Duty-cycle law for trap occupation: limits and scaling

1. Model and result

I consider one kind of electron trap beside the channel of an n-channel oxide memory access transistor. The gate is pulsed with period T. It is on for a time DT and off for a time (1−D)T, with 0 < D < 1. The occupied fraction of the traps is f. My premises are that the traps only capture while the gate is on, only emit while it is off, and have constant rates in each phase:

on:  df/dt = c(1−f)
off: df/dt = −e f

Here c and e are rates, in inverse seconds. For pulses short on the scale of both processes, DT ≪ 1/c and (1−D)T ≪ 1/e, the claim is

f∞ = Dc/k,  k = Dc + (1−D)e,

where f∞ is the steady occupancy and k the rate at which it is approached. I want to know what each parameter does at its two ends, and where one regime gives way to the other.

2. Dimensional analysis

The rates c and e, the period T and the elapsed time t involve a single dimension, time. They form three independent groups, cT, eT and t/T. The duty D and the initial occupancy f_i are already pure numbers. So f can depend on five numbers at most.

The equations reduce this further. I define the capture and emission exponents per period,

a = cDT,  b = e(1−D)T,  a + b = kT.

An on phase multiplies the empty fraction 1−f by exp(−a). An off phase multiplies f by exp(−b). If f is the occupancy at the start of an on phase, one period later it is

f′ = exp(−b)[1 − (1−f) exp(−a)].

The coefficient of f is exp(−a−b) = exp(−kT). After n full periods the distance from the fixed point has therefore shrunk by exp(−nkT). This holds for any T: sampled once per period at the same phase, the approach rate is k, whether the pulses are short or long. It is the occupancy formula that needs short pulses.

Setting f′ = f gives the steady trough f₋, at the end of the off phase, and the steady peak f₊, at the end of the on phase:

f₊ = [1 − exp(−a)]/[1 − exp(−a−b)]
f₋ = exp(−b) f₊

Both depend on a and b alone. When a and b go to zero at fixed ratio, both tend to a/(a+b) = f∞, which proves the law. One number is then left, the odds

ρ = a/b = Dc/[(1−D)e],  f∞ = ρ/(1+ρ).

The whole transient collapses in the same limit to

f(t) = f∞ + (f_i − f∞) exp(−kt).

3. Numbers for the setting

The gate is on for 1 percent of the time, D = 0.01, at 85 °C, or 358.15 K. I take a period of 1000 ns, so each on pulse lasts 10 ns. For the model trap I assume c = 2 s⁻¹ and e = 0.05 s⁻¹ at this temperature. Then

ρ = 0.404
f∞ = 0.288
k = 0.0695 s⁻¹,  1/k = 14.4 s

With the gate held on, the same trap would fill completely, with time constant 1/c = 0.500 s. Pulsing thus lowers the final occupancy from 1 to f∞, and it also lengthens the time constant.

To turn occupancy into a threshold shift I place the traps at the interface between channel and gate insulator. One captured electron adds one negative elementary charge. With trap density N per area, insulator thickness d and relative permittivity ε,

ΔV = qNd f/(ε ε₀),

positive for captured electrons and measured from the state with empty traps. I assume N = 2 × 10¹¹ cm⁻², d = 10 nm and ε = 10. Full traps then shift the threshold by 36.2 mV, and the pulsed steady state shifts it by 10.4 mV. I keep c and e independent of this shift. All these values belong to the model trap.

4. Duty: small, large and between

For small D I write the law as

f∞ = (Dc/e)/[1 + D(c−e)/e]
   = (Dc/e)[1 − D(c−e)/e + …].

The leading term is linear in duty. The series is geometric and converges for D|c−e| < e. At the duty of the setting the linear term gives 0.400, and the first relative correction is −0.390. Their combination gives 0.244, against the full value 0.288. A duty of 1 percent is small compared with 1, but the expansion parameter is D(c−e)/e, and the ratio c/e enters it.

For duty near 1 I set u = 1−D and expand the empty fraction:

1 − f∞ = (ue/c)[1 − u(e−c)/c + …].

This is the small-duty result with filled and empty, and c and e, exchanged.

The crossover is where capture and emission contribute equally to k, so ρ = 1 and f∞ = 1/2:

D× = e/(c+e) = 0.0244.

The setting lies below it. At the crossover k = 2ce/(c+e), the harmonic mean of the two rates, here 0.0976 s⁻¹. The rate itself is a straight line in D, from e at D = 0 to c at D = 1.

A sweep at the same c and e:

D = 0.001: f∞ = 0.0385, 1/k = 19.2 s, ΔV = 1.39 mV
D = 0.01: f∞ = 0.288, 1/k = 14.4 s, ΔV = 10.4 mV
D = 0.1: f∞ = 0.816, 1/k = 4.08 s, ΔV = 29.5 mV
D = 0.5: f∞ = 0.976, 1/k = 0.976 s, ΔV = 35.3 mV

5. Capture and emission rates

At fixed D and in the short-pulse limit, changing c or e moves ρ in proportion to c/e. The two ends are

ρ ≪ 1: f∞ = ρ − ρ² + …,  k = (1−D)e(1+ρ)
ρ ≫ 1: f∞ = 1 − 1/ρ + 1/ρ² − …,  k = Dc(1+1/ρ)

Slow capture or fast emission leads to the first line, fast capture or slow emission to the second. With the other rate held fixed, the crossovers are

c× = (1−D)e/D = 4.95 s⁻¹
e× = Dc/(1−D) = 0.0202 s⁻¹

The transition is broad. Going from f∞ = 1/10 to f∞ = 9/10 takes ρ from 1/9 to 9, a factor 9² in c/e.

The local exponents follow from d ln f∞/d ln ρ = 1 − f∞:

d ln f∞/d ln c = 1 − f∞
d ln f∞/d ln e = −(1 − f∞)
d ln f∞/d ln D = (1 − f∞)/(1−D)
d ln k/d ln c = f∞

In the setting the first is 0.712 and the last 0.288. A small relative error in c therefore enters the occupancy and the approach rate with these weights, which add to 1.

The order of limits matters when a rate is made large at fixed T. If c → ∞, then a → ∞, the peak tends to 1 and the trough to exp(−b). The law gives 1, so its error is at most 1 − exp(−b), which stays small if b is small. If e → ∞, then b → ∞ and the peak tends to 1 − exp(−a), while the law tends to 0. The absolute error is small if a is small, but the relative error of the peak is not. The change sets in at b = 1, or e = 1/[(1−D)T] = 1.01 × 10⁶ s⁻¹ for the period of the setting.

6. Period: from short to long pulses

First a bound that needs no expansion. The function [1−exp(−x)]/x is the average of exp(−u) over 0 < u < x, so it falls with x. Hence f₊ ≥ f∞. Likewise [exp(x)−1]/x rises with x, and f₋ = [exp(a)−1]/[exp(a+b)−1] ≤ f∞. The law is bracketed by trough and peak at every period. The distance between them is the ripple

r = f₊ − f₋ = [1−exp(−a)][1−exp(−b)]/[1−exp(−a−b)].

The denominator is no smaller than either factor of the numerator, so r is at most the smaller of 1−exp(−a) and 1−exp(−b). One short phase is enough for a small absolute error in the steady state. A small relative error at peak and trough needs b ≪ 1, because f₊/f₋ = exp(b). For the empty fraction the corresponding ratio is exp(a).

For small a and b I expand numerator and denominator:

f₊ = f∞[1 + b/2 + b(b−a)/12 + …]
f₋ = f∞[1 − b/2 + b(b−a)/12 − …]

The second line follows from the first by reversing the signs of a and b. For the ripple I use

r = 2 sinh(a/2) sinh(b/2)/sinh((a+b)/2)
  = [ab/(a+b)](1 − ab/12 + …).

The prefactor suggests a natural period. Since 1/a + 1/b = (a+b)/(ab), I define

T× = 1/(Dc) + 1/[(1−D)e],

and the leading ripple is r = T/T×.

The time average f̄ follows without integrating the exponentials. In the steady state the rise r equals c times the time integral of 1−f over the on phase, and also e times the integral of f over the off phase. The mean occupancy is then 1 − r/a in the on phase and r/b in the off phase, so

f̄ = D(1 − r/a) + (1−D) r/b.

Inserting the expanded r gives

f̄ = f∞ + c e(e−c) D²(1−D)² T²/(12k) + ….

The linear correction has cancelled. The average approaches the law quadratically in T, while peak and trough approach it linearly. For c = e the two terms in r cancel at every T and f̄ = D.

For long pulses, a ≫ 1 and b ≫ 1, each phase runs to completion. Peak and trough become 1 − exp(−a) and exp(−b) to leading order, r tends to 1, and

f̄ = D + (1/e − 1/c)/T,

with exponentially small remainders. The average tends to D as T → ∞.

To locate the crossover I equate this long-pulse form to the short-pulse value f∞, for c ≠ e. Since f∞ − D = D(1−D)(c−e)/k, the intersection is at

T = k/[c e D(1−D)] = T×.

The same period at which the linear ripple extrapolates to 1 also separates the two regimes of the average. It is the sum of the period at which a = 1 and the period at which b = 1. In the setting these are 50 s and 20.2 s, so T× = 70.2 s.

How do the peak, the trough and the time average leave the short-pulse law as the period grows? The figure shows all three in the steady state against T, with D = 0.01, c = 2 s⁻¹ and e = 0.05 s⁻¹ held fixed. Peak and trough separate from f∞ first, towards 1 and 0, while the average stays near f∞ for longer and then falls towards D, with T× marking the crossover.

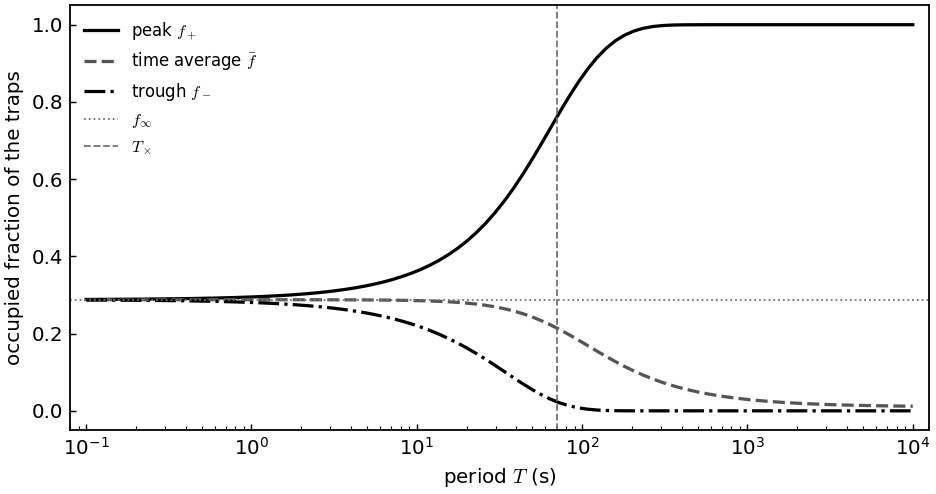

At the period of the setting the leading ripple is T/T× = 1.42 × 10⁻⁸, or 5.16 × 10⁻⁷ mV in threshold. Longer periods at the same duty give:

T = 3 s: f₋ = 0.267, f₊ = 0.309, f̄ = 0.288
T = 30 s: f₋ = 0.117, f₊ = 0.515, f̄ = 0.269
T = 2000 s: f₋ = 1.01 × 10⁻⁴³, f₊ = 1, f̄ = 0.0198

If I allow the peak to exceed f∞ by 1 percent of f∞, the leading correction b/2 sets the period to 0.404 s.

7. Elapsed time: counting on-time, then saturation

Starting from empty traps with short pulses,

f(t) = f∞[1 − exp(−kt)] = Dct[1 − kt/2 + …].

At kt ≪ 1 the occupancy depends on the accumulated on-time s = Dt alone. At kt ≫ 1 it is f∞ with a remainder f∞ exp(−kt). The initial straight line meets the plateau at Dct = f∞, or t = 1/k.

How far does equal on-time mean equal damage? With the gate held on for a time s, f = 1 − exp(−cs). Pulsed operation with the same on-time gives

f = [ρ/(1+ρ)]{1 − exp[−cs(1+1/ρ)]}.

The linear terms agree. The first difference, held minus pulsed, is (cs)²/(2ρ), the emission during the off phases.

After 1 s of operation in the setting the on-time is 0.0100 s. The held gate would give f = 0.0198 for that on-time, and the pulsed gate gives 0.0193. The relative correction kt/2 to the straight line is 0.0348. To bring the remainder down to 1 percent of f∞ takes t = ln(100)/k = 66.3 s.

8. Temperature

I now let both rates be thermally activated with constant prefactors and energies E_c and E_e. With Θ the absolute temperature and Θ₀ that of the setting,

ρ(Θ) = ρ(Θ₀) exp[(E_e−E_c)(1/Θ − 1/Θ₀)/k_B].

I assume E_c = 0.5 eV and E_e = 0.8 eV. Emission then gains more from heating than capture does, so ρ and f∞ fall as Θ rises.

Toward low temperature ρ grows without bound and f∞ = 1 − 1/ρ + …, while k = Dc(1+1/ρ) tends to zero. The final occupancy is higher, but it takes longer to reach. Toward high temperature ρ tends to the finite value ρ_h = ρ(Θ₀) exp[−(E_e−E_c)/(k_BΘ₀)] = 2.43 × 10⁻⁵, with leading correction ρ = ρ_h[1 + (E_e−E_c)/(k_BΘ) + …]. Here I shorten T as the rates grow, so that a and b stay small.

The crossover ρ = 1 lies at

1/Θ× = 1/Θ₀ − k_B ln ρ(Θ₀)/(E_e−E_c),

which is 54.5 °C. Below this temperature the model trap is more than half full in the steady state at 1 percent duty. At 25 °C it has f∞ = 0.741 and 1/k = 965 s.

The apparent activation energy of the approach rate is a weighted mean. Differentiating ln k with respect to −1/(k_BΘ) gives

E_k = f∞E_c + (1−f∞)E_e,

which is 0.714 eV at 85 °C. It moves from E_e at small ρ to E_c at large ρ, so an Arrhenius plot of k bends even though each rate has a constant activation energy.

9. Turning the law into a duty limit

Suppose the steady threshold shift may not exceed 5 mV. The permitted occupancy is φ = 0.138, the ratio of this limit to the shift for full traps. Solving the law for D gives

D_max = φe/[φe + (1−φ)c] = 0.00399.

This is below the 1 percent of the setting. For φ ≪ 1 and φe ≪ c the limit becomes φe/c: the permitted duty is then proportional to the permitted shift and to the emission rate, and inversely proportional to the capture rate. The period does not enter as long as a and b are small. Faster switching at the same duty therefore leaves the steady occupancy at f∞, and the steady threshold shift is set by D, c/e and the shift for full traps.